Appendix A. Pure jj coupling and the Coulomb energies of (p₃/₂)²

A.1 Premises and conventions

Two electrons move in the central field of a nucleus and frozen closed shells. The Dirac orbitals a = np₃/₂ and b = np₁/₂ have energies ε_a and ε_b, with Δ = ε_a − ε_b > 0. Energies are measured from 2ε_a. Exchange of the electrons multiplies a coupled state of a² by (−1)^(3−J), so antisymmetry removes J = 1 and 3. The state space is restricted to the 15 states of np²: a² with J = 0, 2, ab with J = 1, 2, and b² with J = 0.

The assumption examined is pure jj coupling: each level has definite occupation numbers of a and b.

The electrons interact through the instantaneous Coulomb repulsion

U = Σ_k u_k C⁽ᵏ⁾(1)·C⁽ᵏ⁾(2), u_k = (e²/4πε₀) (r_<)ᵏ/(r_>)ᵏ⁺¹,

where r_< and r_> are the smaller and larger radius, and C⁽ᵏ⁾ has components √(4π/(2k+1)) Y_kq. The real, normalised large and small radial components P and Q define densities ρ_ab = P_a P_b + Q_a Q_b, and likewise ρ_aa and ρ_bb. The radial integrals are

F_k = ∫∫ ρ_aa(r₁) u_k ρ_aa(r₂) dr₁ dr₂,
G = ∫∫ ρ_ab(r₁) u₂ ρ_ab(r₂) dr₁ dr₂,
K = ∫∫ ρ_aa(r₁) u₂ ρ_ab(r₂) dr₁ dr₂.

Between coupled product states, Racah algebra gives the angular factors

⟨j₁j₂,J|C⁽ᵏ⁾(1)·C⁽ᵏ⁾(2)|j₃j₄,J⟩ = (−1)^(j₂+j₃+J) {j₁ j₂ J; j₄ j₃ k} ⟨j₁‖C⁽ᵏ⁾‖j₃⟩⟨j₂‖C⁽ᵏ⁾‖j₄⟩, (A1)

⟨j‖C⁽ᵏ⁾‖j′⟩ = (−1)^(j+1/2) √[(2j+1)(2j′+1)] (j k j′; 1/2 0 −1/2), (A2)

with 6j symbols in braces and 3j symbols in parentheses. Parity requires even k, and the triangle rule leaves k = 0 and 2. The monopole term is diagonal. For k = 2,

⟨a‖C⁽²⁾‖a⟩ = ⟨a‖C⁽²⁾‖b⟩ = −⟨b‖C⁽²⁾‖a⟩ = −2/√5, ⟨b‖C⁽²⁾‖b⟩ = 0.

A.2 Where the assumption enters

Pure jj coupling enters when each level energy is identified with a diagonal element of U. The symbol {3/2 3/2 J; 3/2 3/2 2} equals −1/4 for J = 0 and 3/20 for J = 2, so (A1) gives

E(0) = F₀ + F₂/5, E(2) = F₀ − 3F₂/25. (A3)

The interval is E(0) − E(2) = 8F₂/25. The mean with weights 2J + 1 is F₀ − F₂/15. It agrees with the subshell average

F₀ − [(2j+1)/(2j)] Σ_(k=2,4,…) (j k j; 1/2 0 −1/2)² F_k,

because for j = 3/2 the sum has the single term F₂/20.

The operator U conserves J but can change the occupation numbers. The step to (A3) therefore discards two elements: V₀, linking a² to b² at J = 0, and V₂, linking a² to the antisymmetric state (|ab,2⟩ − |ba,2⟩)/√2, whose two terms contribute equally. With {3/2 3/2 0; 1/2 1/2 2} = 1/√8 and {3/2 3/2 2; 1/2 3/2 2} = −1/10,

V₀ = (√2/5)·G, V₂ = (2√2/25)·K. (A4)

A.3 The first correction

Now drop pure jj coupling and keep the other premises. At zeroth order in U, the configuration b² lies 2Δ below a², and ab lies Δ below it. Second-order perturbation theory gives

δE(0) = V₀²/(2Δ) = G²/(25Δ), δE(2) = V₂²/Δ = 8K²/(625Δ). (A5)

Both levels rise, and their weighted mean exceeds the subshell average by (5G² + 8K²)/(750Δ). The lower partners fall by the same amounts, leaving the mean of all 15 states unchanged.

To compare (A5) with higher orders, adopt a model in which the three radial densities are equal and Δ remains a parameter. Then G = K = F₂, and the monopole energy is F₀ in every state. With x = F₂/Δ, the corrected interval is

(8F₂/25) [1 + 17x/200 + O(x²)]. (A6)

The diagonal energy of b² is F₀ − 2Δ. That of ab at J = 2 is F₀ − Δ − F₂/25, where the last term is the exchange contribution, obtained from {3/2 1/2 2; 3/2 1/2 2} = 1/20. The gaps between diagonal elements are thus

D₀ = 2Δ + F₂/5, D₂ = Δ − 2F₂/25.

For D_J > 0, diagonalising each two-state block gives the shift of the upper level and the weight w_J of the admixed configuration:

δE(J) = [√(D_J² + 4V_J²) − D_J]/2, w_J = [1 − D_J/√(D_J² + 4V_J²)]/2. (A7)

The shifts expand as

δE(0) = (Δx²/25) [1 − x/10 + O(x²)],
δE(2) = (8Δx²/625) [1 + 2x/25 + O(x²)]. (A8)

The square roots have complex branch points at |x| = 10/3 for J = 0 and |x| = 25/6 for J = 2, so both series converge for x < 10/3.

A.4 Size in a model of Bi⁺ 6p²

Take the assumed parameters Δ = 2.0 eV and F₂ = 3.5 eV, for which x = 1.75 lies within the range of convergence. The following energies, in eV, are those of this model.

Quantity | Pure jj (A3) | Second order (A5) | Diagonalised (A7)
J = 0 level − F₀ | 0.700 | 0.945 | 0.900
J = 2 level − F₀ | -0.420 | -0.342 | -0.333
Weighted mean − F₀ | -0.233 | -0.127 | -0.128
Interval | 1.120 | 1.287 | 1.233

The first correction raises J = 0 by 0.245 eV and J = 2 by 0.0784 eV, widening the interval by 14.9%. Diagonalisation reduces the widening to 10.1%. The third-order terms in (A8) have opposite signs, so they add in the interval and partly cancel in the mean.

The admixed weights are w₀ = 3.9% and w₂ = 4.6%, both smaller than the fractional change of the interval. The weights begin at order x², whereas that change begins at order x. In this model, levels that retain more than 94% of (p₃/₂)² character have a mean lying 0.106 eV above the subshell average.

The fractional widening of the interval, from (A6) and from (A7), is plotted with the weights w₀ and w₂ against x for G = K = F₂; the vertical line marks the Bi⁺ model at x = 1.75. The widening rises linearly from zero and the weights only quadratically, so at small x a nearly pure level can accompany an appreciably changed interval. The second-order result increasingly overestimates the diagonalised widening, which w₂ overtakes only near the limit of convergence, x = 10/3.

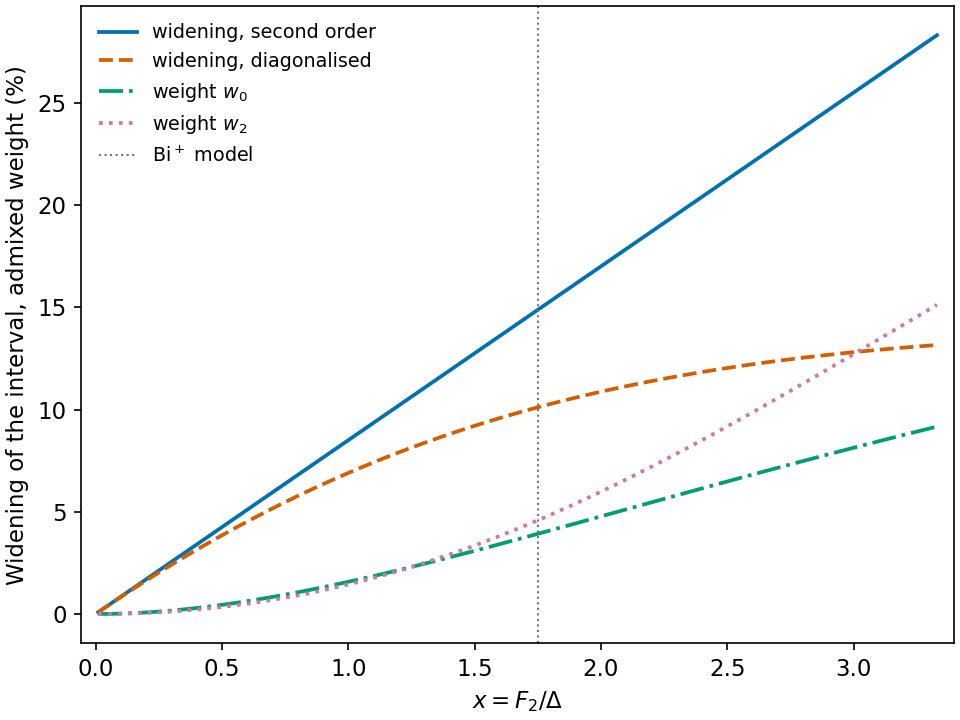

